# Two pressures for a saturating growth law

**Result.** I want the best TiCl$_4$ pressures for fitting $R=R_mP/(P+P_h)$ when no run may exceed $P_{\max}$. For an even number of runs, the determinant of the information matrix is largest with half the runs at $P_{\max}$ and half at

$$P_*=\frac{P_hP_{\max}}{2P_h+P_{\max}},$$

where the growth rate is half its value at $P_{\max}$.

## Premises and conventions

I treat a series of TiN growth runs with excess ammonia, at fixed temperature and fixed ammonia pressure. My premises are these.

1. $P$ is the TiCl$_4$ partial pressure at the growing surface. It is set without error in the non-inhibited range $0\le P\le P_{\max}$, where the rate follows
$$R(P)=\frac{R_mP}{P+P_h},\qquad R_m>0,\quad P_h>0 .$$
2. Both $R_m$ and $P_h$ are to be fitted. The measured rates have independent Gaussian errors of zero mean and the same known standard deviation $\sigma$ at every pressure.
3. There are $N$ runs, with $N$ even, and pressures may be repeated. A fraction $w_i$ of the runs is at $P_i$, so $w_i>0$ and $\sum_i w_i=1$.
4. The information matrix is evaluated at planning values of $R_m$ and $P_h$. The design is therefore optimal for those values.

With the sensitivity vector $\mathbf f=(\partial R/\partial R_m,\ \partial R/\partial P_h)^T$, the Gaussian likelihood gives

$$M=\frac{N}{\sigma^2}\sum_i w_i\,\mathbf f(P_i)\,\mathbf f(P_i)^T .$$

If the rate law is linearised about the planning values, $M^{-1}$ is the covariance matrix of the least-squares estimates. The ellipse $\boldsymbol\delta^TM\boldsymbol\delta=c$ in the parameter plane has area $\pi c/\sqrt{\det M}$. Maximising $\det M$ thus minimises the area of the joint confidence region in the linearised model.

## Step 1: reduce the problem to a polynomial

I introduce the saturation fraction $u=P/(P+P_h)$. Since $1-u=P_h/(P+P_h)$, differentiation gives

$$\frac{\partial R}{\partial R_m}=u,\qquad
\frac{\partial R}{\partial P_h}=-\frac{R_mP}{(P+P_h)^2}=-\frac{R_m}{P_h}\,u(1-u).$$

The fraction $u$ rises monotonically with $P$, because $du/dP=P_h/(P+P_h)^2>0$. Its largest accessible value is

$$b=\frac{P_{\max}}{P_{\max}+P_h}.$$

I now scale it as $v=u/b$, so that $0\le v\le1$. Because $R=R_mu$, the variable $v$ is also the growth rate divided by the rate at $P_{\max}$. With $\mathbf g(v)=(v,v^2)^T$,

$$\mathbf f=A\,D\,\mathbf g(v),\qquad
A=\begin{pmatrix}1&0\\-R_m/P_h&R_m/P_h\end{pmatrix},\qquad
D=\begin{pmatrix}b&0\\0&b^2\end{pmatrix}.$$

Neither $A$ nor $D$ depends on the chosen pressures. Writing $G=\sum_iw_i\,\mathbf g(v_i)\mathbf g(v_i)^T$, I get

$$\det M=\left(\frac{N}{\sigma^2}\right)^2\left(\frac{R_m}{P_h}\right)^2b^6\det G .$$

What remains is to maximise $\det G$ over the points $v_i$ in $[0,1]$ and their weights.

## Step 2: find the best pair

For two points $x<y$ with weights $w$ and $1-w$,

$$\det G=w(1-w)\,x^2y^2(y-x)^2 .$$

The weight factor is largest at $w=1/2$. For fixed $x>0$, the product $y(y-x)$ increases with $y$ when $y>x$, so $y=1$. The remaining factor $x^2(1-x)^2$ is largest at $x=1/2$. The best pair is therefore $v=1/2$ and $v=1$ with equal weights, and its determinant is

$$\det G_*=\frac14\cdot\frac14\cdot\frac14=\frac1{64}.$$

This does not yet exclude a better design with three or more pressures.

## Step 3: compare with every other design

For the candidate, the averages of $v^2$, $v^3$ and $v^4$ give

$$G_*=\begin{pmatrix}5/8&9/16\\9/16&17/32\end{pmatrix},\qquad
G_*^{-1}=\begin{pmatrix}34&-36\\-36&40\end{pmatrix}.$$

Let $G$ belong to any other design. The matrix $G_*^{-1/2}GG_*^{-1/2}$ is symmetric and positive semidefinite, so its eigenvalues $\lambda_1,\lambda_2$ are non-negative. The inequality between geometric and arithmetic means gives

$$\frac{\det G}{\det G_*}=\lambda_1\lambda_2\le\left(\frac{\lambda_1+\lambda_2}{2}\right)^2
=\left(\frac12\operatorname{tr}\,G_*^{-1}G\right)^2 .$$

The trace is a weighted average over the runs:

$$\operatorname{tr}\,G_*^{-1}G=\sum_iw_i\,d(v_i),\qquad
d(v)=\mathbf g^TG_*^{-1}\mathbf g=34v^2-72v^3+40v^4 .$$

Now I factorise the distance of $d$ from 2:

$$2-d(v)=2(1-v)(1-2v)^2(1+5v)\ge0\qquad(0\le v\le1).$$

Hence the trace is at most 2, and $\det G\le\det G_*$ for every design, whatever its number of pressures.

Equality requires $d(v_i)=2$ at every point used. The factorisation then leaves $v=1/2$ and $v=1$, and Step 2 fixes their weights at one half each. The optimum is unique, and an even $N$ realises it with $N/2$ runs at each pressure.

## Step 4: return to pressure

The point $v=1$ is $P_{\max}$. At $v=1/2$ the saturation fraction is $u=b/2$. Inverting $u=P/(P+P_h)$ gives

$$P_*=P_h\frac{u}{1-u}=P_h\frac{b}{2-b}=\frac{P_hP_{\max}}{2P_h+P_{\max}} .$$

Since $v$ is the relative rate, $R(P_*)=R(P_{\max})/2$. The planning value of $R_m$ has dropped out of both pressures, while that of $P_h$ remains in $P_*$.

## Step 5: parameter errors and a wrong planning value

Inverting $M=(N/\sigma^2)\,A D G_* D A^T$ gives the variances in the linearised model:

$$\operatorname{var}(\hat R_m)=\frac{\sigma^2}{N}\left(\frac{34}{b^2}-\frac{72}{b^3}+\frac{40}{b^4}\right),\qquad
\operatorname{var}(\hat P_h)=\frac{\sigma^2}{N}\left(\frac{P_h}{R_m}\right)^2\frac{40}{b^4}.$$

To compare designs I define the efficiency $e=\sqrt{\det M/\det M_*}$ at equal $N$ and $\sigma$, where $M_*$ is the optimal matrix. At fixed run fractions $\det M\propto N^2$, so a design of efficiency $e$ needs $1/e$ times as many runs to reach the same determinant.

Suppose I plan with $P_g$ while the true half-saturation pressure is $P_h$. The lower pressure is then $P_gP_{\max}/(2P_g+P_{\max})$, and its true relative rate is

$$v_g=\frac{P_g(P_{\max}+P_h)}{P_g(P_{\max}+P_h)+P_h(P_{\max}+P_g)} .$$

With equal weights, Step 2 gives $\det G=v_g^2(1-v_g)^2/4$. Dividing by $1/64$ and taking the root,

$$e=4v_g(1-v_g)=\frac{4P_gP_h(P_{\max}+P_h)(P_{\max}+P_g)}{\left[P_g(P_{\max}+P_h)+P_h(P_{\max}+P_g)\right]^2}.$$

This equals 1 at $P_g=P_h$ and is unchanged when $P_g$ and $P_h$ are exchanged.

## Numerical illustration: a TiCl$_4$ pressure series

I plan 12 TiN runs with a TiCl$_4$ pressure limit of 20 Pa. The model parameters are assumed: a half-saturation pressure of 8 Pa, a saturated rate of 0.8 nm/s and a rate error of 0.02 nm/s. The results below belong to this model.

The lower pressure is $P_*=$ 4.44 Pa. I therefore make 6 runs there and 6 at the limit:

| TiCl$_4$ pressure (Pa) | Runs | Model rate (nm/s) |
|---|---|---|
| 4.44 | 6 | 0.286 |
| 20 | 6 | 0.571 |

The standard errors in the linearised model are 0.0275 nm/s for $R_m$ and 0.716 Pa for $P_h$.

For comparison, I spread the same 12 runs equally over the six pressures $kP_{\max}/6$, with $k=1,\dots,6$. The efficiency is then 0.761. With run number treated as continuous, that series would need 15.8 runs to match the determinant of the two-pressure design.

If I keep the two planned pressures but the true half-saturation pressure is 16 Pa, again an assumed value, the efficiency of my design is 0.953.

The true half-saturation pressure $P_h$ is varied in the plot, while the pressure limit stays at 20 Pa and the planning value at 8 Pa. Each efficiency is relative to the best design for that true $P_h$. My two-pressure design loses efficiency on either side of the planning value, but it stays above the equally spaced series throughout the plotted range.

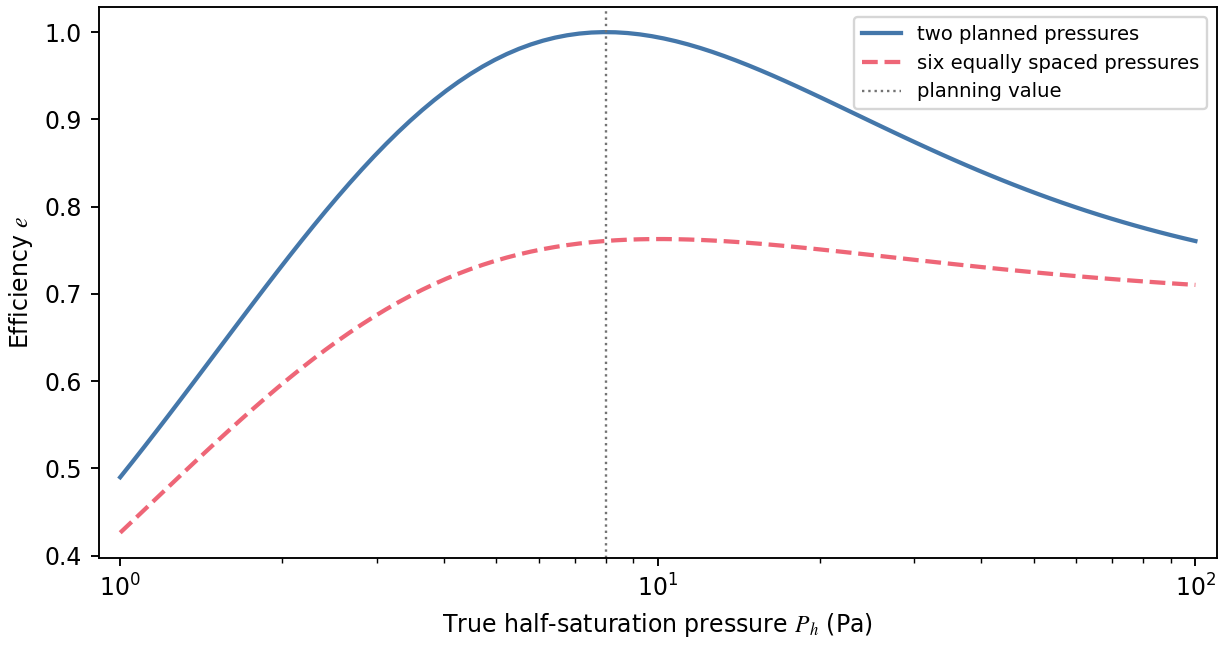

